# Why may $a_0$ be replaced by a number in an interacting Bose gas?

**Question.** Bogoliubov's treatment of a Bose gas replaces the operator $a_0$ by a complex number $z$. But $a_0$ and $a_0^\dagger$ do not commute, and I don't want to presuppose a condensate. For the truncated Hamiltonian of spin-polarised hydrogen, can one prove that maximising over $z$ gives the right pressure? And what does $\langle a_0\rangle$ have to do with the condensate density, given that $\langle a_0\rangle=0$ by particle conservation?

## Answer

Yes. Coherent states bound the grand partition function from both sides, and the resulting bounds on the pressure differ by an amount that vanishes as $V\to\infty$. No condensate is presupposed. A source term then links $\langle a_0\rangle$ to the condensate density.

### 1. Premises

The atoms are structureless bosons of mass $m$ in one spin state, in a periodic cube of side $L$ and volume $V=L^3$. Write $\varepsilon_k=\hbar^2k^2/2m$, $N_k=a_k^\dagger a_k$, $N=\sum_kN_k$, $N'=N-N_0$ and $\beta=1/k_BT$. Let $K$ be the set of the $M\ge1$ momenta with $0<|k|\le k_c$, where $k_c$ is fixed. With $g>0$, the truncated Hamiltonian is

$$H=\sum_k\varepsilon_kN_k+\frac g{2V}N(N-1)+\frac g{2V}\sum_{k\in K}\left[N_0(N_k+N_{-k})+a_k^\dagger a_{-k}^\dagger a_0^2+a_0^{\dagger2}a_ka_{-k}\right].$$

It keeps forward scattering among all atoms, and exchange and pair processes that involve two zero-momentum operators. The forward term includes $N'^2$, which provides stability at every $\mu$. Add a source $\lambda\ge0$ and a probe $\gamma\ge0$:

$$H(\mu,\lambda,\gamma)=H-\mu N-\lambda\sqrt V\,(a_0+a_0^\dagger)-\gamma N_0 .$$

The pressure is $p_V=(\beta V)^{-1}\ln\Xi$ with $\Xi=\mathrm{Tr}\,e^{-\beta H(\mu,\lambda,\gamma)}$. Arguments that are not displayed are held fixed. Operators are defined by their quadratic forms.

### 2. Stability

Put $B_k=a_0^\dagger a_k+a_{-k}^\dagger a_0$. Multiplying out and using the commutators gives

$$B_k^\dagger B_k=N_0(N_k+N_{-k})+a_k^\dagger a_{-k}^\dagger a_0^2+a_0^{\dagger2}a_ka_{-k}+N_k+N_0 .$$

Since $B_k^\dagger B_k\ge0$, the bracket in $H$ is at least $-N_0-N_k$. Summed over $K$, these terms are at least $-MN$. With $\nu=(M+1)/V$,

$$H\ge\sum_k\varepsilon_kN_k+\frac{g}{2V}N^2-\frac{g\nu}{2}N .$$

For any $\tau>0$, the square of $\sqrt\tau\,a_0-\lambda\sqrt{V/\tau}$ gives $-\lambda\sqrt V(a_0+a_0^\dagger)\ge-\tau N_0-\lambda^2V/\tau$. Also $-\gamma N_0\ge-\gamma N$. Completing the square in $N$, for any $\kappa>0$,

$$H(\mu,\lambda,\gamma)\ge\sum_k(\varepsilon_k+\kappa)N_k-V\left[\frac{(\mu+\gamma+\tau+\kappa+g\nu/2)^2}{2g}+\frac{\lambda^2}\tau\right].\tag{1}$$

At $\lambda=0$ the terms with $\tau$ are absent. Because $A\ge B$ implies $\mathrm{Tr}\,e^{-\beta A}\le\mathrm{Tr}\,e^{-\beta B}$,

$$p_V\le P_V:=\frac{(\mu+\gamma+\tau+\kappa+g\nu/2)^2}{2g}+\frac{\lambda^2}\tau+I_V(\kappa),\tag{2}$$

where $I_V(\kappa)$ is the ideal-gas pressure at chemical potential $-\kappa$. Expand its logarithm in powers of $e^{-\beta(\varepsilon_k+\kappa)}$. With $\ell=h/\sqrt{2\pi mk_BT}$, each Cartesian direction contributes

$$\sum_{n=-\infty}^{\infty}e^{-\pi j\ell^2n^2/L^2}\le1+\frac L{\ell\sqrt j},$$

since the terms decrease with $|n|$ and are bounded by the integral. Therefore

$$I_V(\kappa)\le\frac{k_BT}V\sum_{j\ge1}\frac{e^{-j\beta\kappa}}j\left(1+\frac L{\ell\sqrt j}\right)^3.\tag{3}$$

Unit cubes around the lattice points $kL/2\pi$ fit into a ball enlarged by half a cube diagonal, so

$$\nu\le\frac{4\pi}3\left(\frac{k_c}{2\pi}+\frac{\sqrt3}{2L}\right)^3.\tag{4}$$

Thus $P_V$ stays bounded as $V\to\infty$.

### 3. Lower and upper symbols

Let $a_0|z\rangle=z|z\rangle$ with $\langle z|z\rangle=1$, so that $\int\frac{d^2z}\pi|z\rangle\langle z|=1$ on the zero mode. The lower symbol $h(z)=\langle z|H(\mu,\lambda,\gamma)|z\rangle$ acts on the modes $k\ne0$. It follows from normal ordering and the replacement $a_0\to z$:

$$\begin{aligned}h(z)={}&\sum_{k\ne0}\varepsilon_kN_k-\mu(|z|^2+N')-\gamma|z|^2-2\lambda\sqrt V\,\mathrm{Re}\,z\\&+\frac g{2V}\left[|z|^4+2|z|^2N'+N'(N'-1)\right]\\&+\frac g{2V}\sum_{k\in K}\left[2|z|^2N_k+z^2a_k^\dagger a_{-k}^\dagger+\bar z^2a_ka_{-k}\right].\end{aligned}$$

The upper symbol $h^u(z)$ is defined by $H(\mu,\lambda,\gamma)=\int\frac{d^2z}\pi\,h^u(z)\,|z\rangle\langle z|$ and follows from antinormal ordering. From $a_0^\dagger a_0=a_0a_0^\dagger-1$ and $a_0^{\dagger2}a_0^2=a_0^2a_0^{\dagger2}-4a_0a_0^\dagger+2$, the replacements in $h$ are

$$|z|^2\to|z|^2-1,\qquad|z|^4\to|z|^4-4|z|^2+2,$$

while $z$, $z^2$ and their conjugates stay. Hence

$$h^u(z)=h(z)+\mu+\gamma+\frac gV-\frac{2g}V|z|^2-\frac gVN'-\frac gV\sum_{k\in K}N_k .$$

The last sum is at most $N'$. The negative terms are therefore bounded by a shift of $\mu$:

$$h^u(z;\mu)\ge h\!\left(z;\mu+\frac{2g}V\right)+\mu+\gamma+\frac gV.\tag{5}$$

The coherent expectation of (1) bounds $h(z)$ below by $\sum_{k\ne0}(\varepsilon_k+\kappa)N_k$ plus a constant. So $h(z)$ has discrete spectrum, and by (5) so does $h^u(z)$.

### 4. Two bounds on the partition function

Define $\Xi_z=\mathrm{Tr}'e^{-\beta h(z)}$, with the trace over $k\ne0$, and

$$F_V=\sup_z\frac1{\beta V}\ln\Xi_z .$$

**Lower bound.** Fix $z$ and let $\phi_j$ be an eigenbasis of $h(z)$. The vectors $|z\rangle\otimes\phi_j$ are orthonormal. Peierls' inequality, which is Jensen's inequality for the convex exponential, gives

$$\Xi\ge\sum_je^{-\beta\langle z,\phi_j|H(\mu,\lambda,\gamma)|z,\phi_j\rangle}=\Xi_z .$$

This holds for each $z$, so $p_V\ge F_V$.

**Upper bound.** Let $\psi_n$ be an eigenbasis of $H(\mu,\lambda,\gamma)$ with eigenvalues $E_n$, and let $\psi_n^z=\langle z|\psi_n\rangle$, a vector in the space of the modes $k\neq0$. Then

$$E_n=\int\frac{d^2z}\pi\langle\psi_n^z|h^u(z)|\psi_n^z\rangle,\qquad\int\frac{d^2z}\pi\|\psi_n^z\|^2=1 .$$

The integral converges because the stability bound, with its quadratic term in $N$ retained in part, makes $\langle N^2\rangle$ and the kinetic energy finite. The spectral measures of $h^u(z)$ in $\psi_n^z$, integrated over $z$, form a probability measure with mean $E_n$. Jensen's inequality gives

$$e^{-\beta E_n}\le\int\frac{d^2z}\pi\langle\psi_n^z|e^{-\beta h^u(z)}|\psi_n^z\rangle .$$

Since $\sum_n|\psi_n^z\rangle\langle\psi_n^z|=\langle z|z\rangle=1$ on the modes $k\neq0$, summing over $n$ yields the Berezin–Lieb bound

$$\Xi\le\int\frac{d^2z}\pi\,\mathrm{Tr}'e^{-\beta h^u(z)}\le e^{-\beta(\mu+\gamma+g/V)}\int\frac{d^2z}\pi\,\Xi_z\!\left(\mu+\frac{2g}V\right),\tag{6}$$

where the second step uses (5).

**From the integral to the supremum.** For $\eta>0$, $h(z;\mu)=h(z;\mu+\eta)+\eta(|z|^2+N')$. Therefore

$$\Xi_z(\mu)\le e^{-\beta\eta|z|^2}\,\Xi_z(\mu+\eta).\tag{7}$$

With $\int\frac{d^2z}\pi e^{-\beta\eta|z|^2}=1/(\beta\eta)$, inequalities (6) and (7) give

$$F_V(\mu)\le p_V(\mu)\le F_V\!\left(\mu+\frac{2g}V+\eta\right)-\frac{\mu+\gamma+g/V}V-\frac{k_BT}V\ln(\beta\eta).\tag{8}$$

### 5. The bounds meet

For each $z$, $h(z)$ is affine in $\mu$, so $\ln\Xi_z$ is convex in $\mu$. Its supremum $F_V$ is convex too. Moreover $F_V\ge0$, because at $z=0$ the vacuum of the modes $k\ne0$ has energy zero.

Fix $\Delta>0$ and a constant $D>0$ with $P_V(\mu+\Delta)\le D\Delta$ for the volumes considered. For $0\le s\le\Delta$, convexity gives

$$F_V(\mu+s)-F_V(\mu)\le\frac s\Delta\left[F_V(\mu+\Delta)-F_V(\mu)\right]\le sD .$$

Insert $s=2g/V+\eta$ in (8). The $\eta$-dependent part, $D\eta-(k_BT/V)\ln(\beta\eta)$, is smallest at $\eta=k_BT/(DV)$. The result is

$$\boxed{0\le p_V-F_V\le G_V=\frac{2gD}V+\frac{k_BT}V\left[1+\ln(DV)\right]-\frac{\mu+\gamma+g/V}V}\tag{9}$$

whenever $2g/V+k_BT/(DV)\le\Delta$. That condition holds for large $V$, and $G_V\to0$. If $p_V$ has a thermodynamic limit $p$, then $F_V$ has the same limit:

$$p(\mu)=\lim_{V\to\infty}\sup_z\frac1{\beta V}\ln\mathrm{Tr}'e^{-\beta h(z)} .$$

Nothing in the proof fixes whether the supremum lies at $z=0$ or elsewhere.

### 6. The source and the condensate density

Assume now that $p_V(\lambda,\gamma=0)$ converges to $p(\lambda)$ on an interval $0\le\lambda<\lambda_1$.

A common phase rotation of all $a_k$ with $k\ne0$ removes the phase of $z$ from the pair terms. At $\lambda=\gamma=0$ the substituted pressure is thus a function $\pi_V(r)$ of $r=|z|/\sqrt V$, and

$$F_V(\lambda,\gamma)=\sup_{r\ge0}\left[\pi_V(r)+2\lambda r+\gamma r^2\right].$$

**The amplitude.** $H(\mu,\lambda,\gamma)$ is a real matrix in the occupation basis, so $\langle a_0\rangle$ is real and $\partial p_V/\partial\lambda=2\langle a_0\rangle/\sqrt V$. The functions $p_V$ are convex in $\lambda$. Their derivatives therefore converge wherever $p$ is differentiable, which is everywhere except on an at most countable set:

$$\frac{\langle a_0\rangle}{\sqrt V}\to\frac{p'(\lambda)}2 .$$

**The occupation.** For small $\gamma>0$ choose $r_\gamma$ whose bracket lies within $\gamma/V$ of the supremum. By (7) with $\eta=\Delta$, $\pi_V(r)$ is at most a constant minus $\Delta r^2$. Since $F_V\ge0$, this gives $r_\gamma\le R$ with $R$ independent of $V$ and of $\gamma\le\Delta/2$. Using $r_\gamma$ as a trial value at source $\lambda+\theta$, with $\theta>0$,

$$F_V(\lambda+\theta,0)\ge F_V(\lambda,0)-\gamma\left(R^2+\frac1V\right)+2\theta r_\gamma .\tag{10}$$

Since $p_V$ is convex in $\gamma$ with slope $\langle N_0\rangle/V$ at $\gamma=0$, (9) implies

$$\frac{\langle N_0\rangle}V\le\frac{p_V(\lambda,\gamma)-p_V(\lambda,0)}\gamma\le\frac{F_V(\lambda,\gamma)-F_V(\lambda,0)+G_V}\gamma\le r_\gamma^2+\frac1V+\frac{G_V}\gamma .$$

Let $V\to\infty$ and bound $r_\gamma$ by (10):

$$\limsup_{V\to\infty}\frac{\langle N_0\rangle}V\le\frac14\left[\frac{p(\lambda+\theta)-p(\lambda)}\theta+\frac{\gamma R^2}\theta\right]^2.$$

The left side contains neither $\gamma$ nor $\theta$. Taking $\gamma\to0$ and then $\theta\to0$ replaces the bracket by the right derivative $p'(\lambda^+)$. The Cauchy–Schwarz inequality gives $\langle N_0\rangle\ge\langle a_0\rangle^2$ from the other side. At points $\lambda>0$ of differentiability, $\langle N_0\rangle/V$ and $\langle a_0\rangle^2/V$ therefore share the limit $p'(\lambda)^2/4$. Letting $\lambda\downarrow0$ through such points,

$$\boxed{n_0:=\lim_{\lambda\downarrow0}\lim_{V\to\infty}\frac{\langle N_0\rangle}V=\lim_{\lambda\downarrow0}\lim_{V\to\infty}\frac{|\langle a_0\rangle|^2}V=\frac{p'(0^+)^2}4}$$

The order of limits matters. At $\lambda=0$ and finite $V$, conservation of $N$ forces $\langle a_0\rangle=0$. The occupation bound also holds at $\lambda=0$, where it says that the source-free $\langle N_0\rangle/V$ has limit superior at most $n_0$. Here $n_0$ is defined with the source; equality with the source-free density is not part of the result.

### 7. Numbers for a hydrogen model

Take $m=$ 1.008 amu, $T=$ 10⁻⁶ K, $L=$ 5 × 10⁻⁵ m and $\mu/k_B=$ 4 × 10⁻⁸ K, with $\lambda=\gamma=0$. The model's coupling is $g=4\pi\hbar^2a_s/m$ with an assumed length $a_s=$ 0.07 nm, and its assumed cutoff is $k_c=$ 2 × 10⁷ m⁻¹. The numbers below belong to this model.

Choose $\kappa=\mu$ and $\Delta=3\mu$ in (2), and use (3) and (4) for $I_V$ and $\nu$:

| Quantity | Value |
|---|---|
| $\nu$, bound (4) | 1.37 × 10²⁰ m⁻³ |
| $D=P_V(\mu+\Delta)/\Delta$ | 5.19 × 10²⁰ m⁻³ |
| Shift $2g/V$, divided by $\mu$ | 1.69 × 10⁻⁷ |
| $G_V$ from (9) | 2.14 × 10⁻¹⁵ J/m³ |

For scale, take the vacuum of the modes $k\ne0$ and $|z|^2=\mu V/g$. Peierls' inequality then gives $F_V\ge\mu^2/2g=$ 2.61 × 10⁻¹¹ J/m³. Hence

$$0\le\frac{p_V-F_V}{F_V}\le\frac{2gG_V}{\mu^2},$$

and the right side is 8.21 × 10⁻⁵. In this finite box, replacing $a_0$ by the best number changes the model's pressure by less than one part in a thousand.

The error bound $G_V$ is compared with $\mu^2/2g$, the lower bound on $F_V$, for varying box side $L$ at fixed $T=$ 10⁻⁶ K, $\mu/k_B=$ 4 × 10⁻⁸ K, $a_s=$ 0.07 nm and $k_c=$ 2 × 10⁷ m⁻¹. In the smallest boxes shown $G_V$ is the larger of the two, so (9) does not yet guarantee a small relative error. As $L$ grows, $G_V$ falls below $\mu^2/2g$, and in the box of the table it is smaller by a factor of 1.2 × 10⁴.

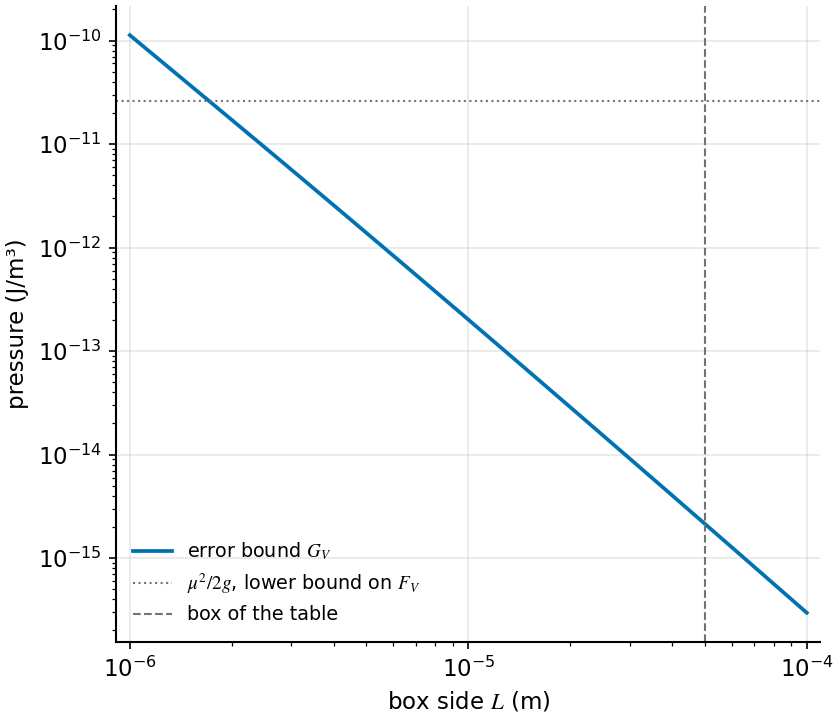

